# Fluence and preheat for a millisecond flash on germanium

## Problem

I model a germanium wafer of thickness $d$ = 500 µm, preheated uniformly to $T_0$ = 300 °C. Its front face is to reach a peak of $T_p$ = 800 °C under a square flash of duration $t_p$ = 1 ms. The fluence $F$ is the energy absorbed per unit area, so the absorbed flux is $q=F/t_p$ during the flash and zero afterwards.

For the thermal conductivity I take $k$ = 58 W/(m K), a compiled value for germanium (Ioffe Institute, temperature not stated). For the heat capacity per unit volume I assume the round value $\rho c$ = 1.8 J/(cm³ K), where $\rho$ is the density and $c$ the specific heat. The numerical results are therefore those of the model, whose premises are:

- $k$ and $\rho c$ keep these values at all temperatures reached, and the wafer stays solid.
- The light is absorbed at the front face, uniformly over its area, so heat flows in one dimension.
- No heat leaves the wafer through its faces.
- In parts (a) to (c) the wafer is treated as a half-space.

I want to find the following.

**(a)** The peak temperature as a function of $F$, $t_p$ and $T_0$, and the fluence and flux that reach the target.

**(b)** The fluence and flux for the same peak and preheat when the flash lasts 0.25 ms.

**(c)** The worst-case error of the peak at the original duration, if the fluence is uncertain by ±2 % of its nominal value and the preheat by ±3 K, and the lowest preheat that keeps this error within ±10 K.

**(d)** The change in the front-face temperature at the end of the flash due to the finite thickness, and the uniform temperature at which the insulated wafer settles.

## Solution

### (a) Peak temperature and fluence

I measure the depth $x$ from the front face and the time $t$ from the start of the flash. The rise $\theta=T-T_0$ obeys

$$\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial x^2},\qquad D=\frac{k}{\rho c},$$

with $\theta=0$ at $t=0$, $\theta\to0$ at large depth, and $-k\,\partial\theta/\partial x=q$ at $x=0$ while the flash lasts.

I start from the response to a unit energy per area deposited on the face at $t=0$:

$$G(x,t)=\frac{e^{-x^2/4Dt}}{\rho c\sqrt{\pi Dt}}=\frac{e^{-x^2/4Dt}}{\sqrt{\pi k\rho c\,t}}.$$

This function solves the heat equation, has zero slope at $x=0$ for $t>0$, and satisfies $\rho c\int_0^\infty G\,dx=1$, so it holds the deposited energy at all times. The equation is linear, and I add the responses to the deposits $q\,d\tau$ made a time $\tau$ earlier. For $t\le t_p$,

$$\theta(x,t)=q\int_0^t G(x,\tau)\,d\tau=\frac{2q\sqrt t}{\sqrt{\pi k\rho c}}\;\varphi\!\left(\frac{x}{2\sqrt{Dt}}\right),\tag{1}$$

where

$$\varphi(u)=e^{-u^2}-\sqrt\pi\,u\,\operatorname{erfc}u .$$

To confirm the integral I use $\varphi'(u)=-\sqrt\pi\operatorname{erfc}u$. With $u=x/(2\sqrt{Dt})$, the time derivative of $\sqrt t\,\varphi$ is $(\varphi-u\varphi')/(2\sqrt t)=e^{-u^2}/(2\sqrt t)$. The right side of (1) thus has the derivative $qG$, and it vanishes as $t\to0$.

Since $G$ decreases with depth, the front face is the hottest plane. There $\varphi(0)=1$, and the rise grows as $\sqrt t$ during the flash. I end the flash by adding a flux $-q$ from $t_p$ onwards, which gives for $t>t_p$

$$\theta(0,t)=\frac{2q\left(\sqrt t-\sqrt{t-t_p}\right)}{\sqrt{\pi k\rho c}}=\frac{2F}{\sqrt{\pi k\rho c}\,\left(\sqrt t+\sqrt{t-t_p}\right)}.$$

This decreases with $t$, so the peak falls at $t=t_p$:

$$\boxed{T_p=T_0+\frac{2F}{\sqrt{\pi k\rho c\,t_p}}}\tag{2}$$

Solving for the fluence, I obtain

$$F=\tfrac12\,(T_p-T_0)\sqrt{\pi k\rho c\,t_p}.\tag{3}$$

The required rise is $T_p-T_0$ = 500 K. In SI units,

$\pi k\rho c\,t_p$ = π × 58 W/(m K) × 1.80 × 10⁶ J/(m³ K) × 0.00100 s = 3.28 × 10⁵ J²/(m⁴ K²).

Its square root is 573 J/(m² K), so that

$F$ = ½ × 500 K × 573 J/(m² K) = 1.43 × 10⁵ J/m² = **14.3 J/cm²**.

The absorbed flux is $q=F/t_p$ = **14.3 kW/cm²**.

### (b) Scaling with the duration

For fixed $k$ and $\rho c$, equation (3) gives

$$F\propto(T_p-T_0)\sqrt{t_p},\qquad q\propto\frac{T_p-T_0}{\sqrt{t_p}}.$$

I can trace the square root to the depth that is heated. With $D$ = 0.322 cm²/s, the diffusion length of the original flash is $\ell=\sqrt{Dt_p}$ = 180 µm. At the end of the flash the profile (1) is $(T_p-T_0)\,\varphi(x/2\ell)$. Because $\int_0^\infty\varphi\,du=\sqrt\pi/4$, the stored energy per area is

$$\rho c\int_0^\infty\theta\,dx=\frac{\sqrt\pi}{2}\,\rho c\,\ell\,(T_p-T_0),\tag{4}$$

which equals the fluence (3). At a fixed rise, the fluence is thus proportional to $\ell$.

The 0.25 ms flash is a quarter as long as the original one. It needs half the fluence, **7.16 J/cm²**, delivered at twice the flux, **28.6 kW/cm²**.

### (c) Errors and the choice of preheat

I differentiate (2) and use (2) again to eliminate the material constants:

$$dT_p=dT_0+(T_p-T_0)\left(\frac{dF}{F}-\frac12\,\frac{dt_p}{t_p}\right).$$

At fixed duration this becomes

$$\boxed{dT_p=dT_0+(T_p-T_0)\,\frac{dF}{F}}\tag{5}$$

A preheat error passes to the peak one for one, while a relative fluence error is multiplied by the rise. At fixed $t_p$, equation (2) is linear in $T_0$ and $F$. Hence (5) holds for finite errors too, with the nominal values of $F$ and $T_p-T_0$ on the right.

I write $\delta_0$ for the bound on the preheat error and $\varepsilon$ for the bound on the relative fluence error. The worst case has both errors at their bounds with the same sign:

$$\delta_p=\delta_0+\varepsilon\,(T_p-T_0).$$

With the data,

$\delta_p$ = 3 K + 2 % × 500 K = 3 K + 10 K = **13 K**.

This exceeds the tolerance $\delta_{\max}$ = 10 K. A known offset can be cancelled: by (5), a steady fluence shortfall of 2 % is made up by 10 K of extra preheat. For an error of unknown sign I reduce the rise instead. The condition $\delta_p\le\delta_{\max}$ gives

$$T_0\ge T_p-\frac{\delta_{\max}-\delta_0}{\varepsilon}.$$

The largest allowed rise is (10 K − 3 K)/(2 %) = 350 K, so the lowest preheat is **450 °C**. Equation (3) then calls for a fluence of 10.0 J/cm².

All three settings below reach the nominal peak of 800 °C:

| $T_0$ (°C) | $t_p$ (ms) | $F$ (J/cm²) | $q$ (kW/cm²) | $\delta_p$ (K) |
|---|---|---|---|---|
| 300 | 1 | 14.3 | 14.3 | 13 |
| 300 | 0.25 | 7.16 | 28.6 | 13 |
| 450 | 1 | 10.0 | 10.0 | 10 |

Shortening the flash lowers the fluence but leaves $\delta_p$ unchanged, because $t_p$ does not appear in $\delta_p$. Raising the preheat lowers both.

Why do three settings with the same peak need different fluences? I plot the half-space temperature $T_0+\theta$ from (1) against depth at the end of each flash: all three curves start from 800 °C at the front face, and by (4) the fluence is $\rho c$ times the area between a curve and its own preheat level. The 0.25 ms flash reduces this area by heating only half as deep, while the 450 °C preheat keeps $\ell$ = 180 µm and reduces the rise from 500 K to 350 K.

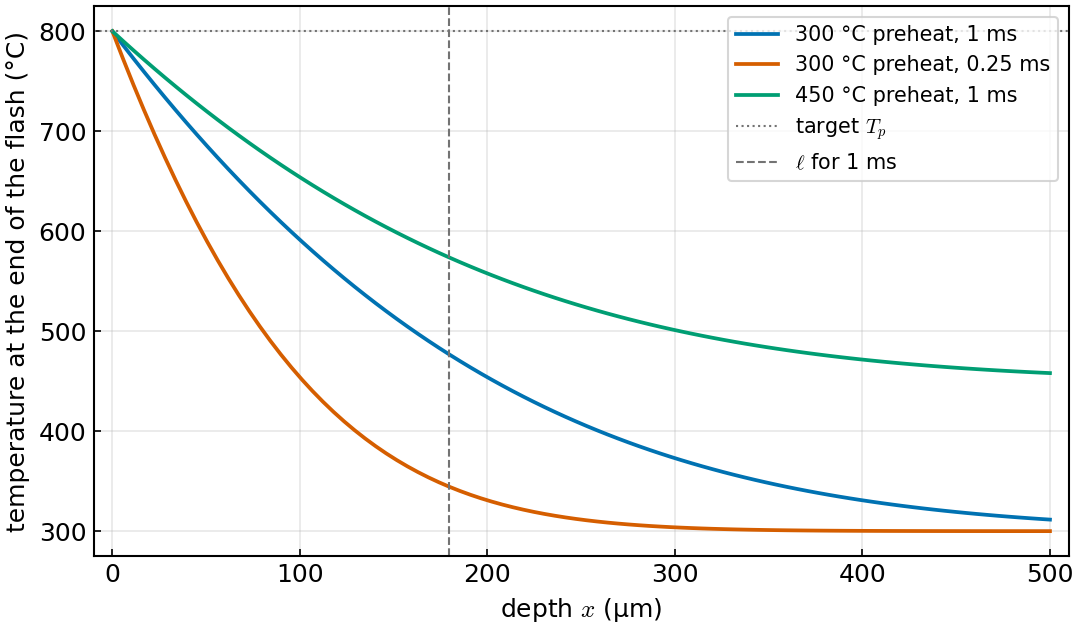

### (d) Finite thickness

To insulate the back face at $x=d$, I replace $G(x,t)$ by the image sum $\sum_n G(x-2nd,t)$ over all integers $n$. This sum is symmetric about both $x=0$ and $x=d$, so it carries no flux through either face. Integrating each term as in (1), I find at the end of the flash

$$\theta(0,t_p)=\frac{2F}{\sqrt{\pi k\rho c\,t_p}}\,(1+\eta),\qquad \eta=2\sum_{n=1}^{\infty}\varphi\!\left(\frac{nd}{\ell}\right).$$

For the original flash $d/\ell$ = 2.79, and the first five terms give $\eta$ = 4.7 × 10⁻⁵. The front face is hotter than the half-space result by **0.023 K**, less than a hundredth of the tolerance. The function $\varphi$ is positive and decreasing, so the shorter flash, with its smaller $\ell$, has a smaller $\eta$. The higher preheat has the same $\eta$ and a smaller rise. Equation (2) therefore holds to within this excess for all three rows of the table.

Once the heat has spread through the wafer, conservation of energy and (4) give the uniform temperature

$$T_\infty=T_0+\frac{F}{\rho c\,d}=T_0+\frac{\sqrt\pi\,\ell}{2d}\,(T_p-T_0).$$

For the 1 ms flash the factor $\sqrt\pi\,\ell/2d$ is 0.318. It is below one, so at a fixed peak $T_\infty$ increases with the preheat. The model wafer settles at **459 °C** after the 300 °C preheat and at **561 °C** after the 450 °C preheat. Narrowing the worst-case error of the peak from 13 K to 10 K thus raises the settled temperature by 102 K.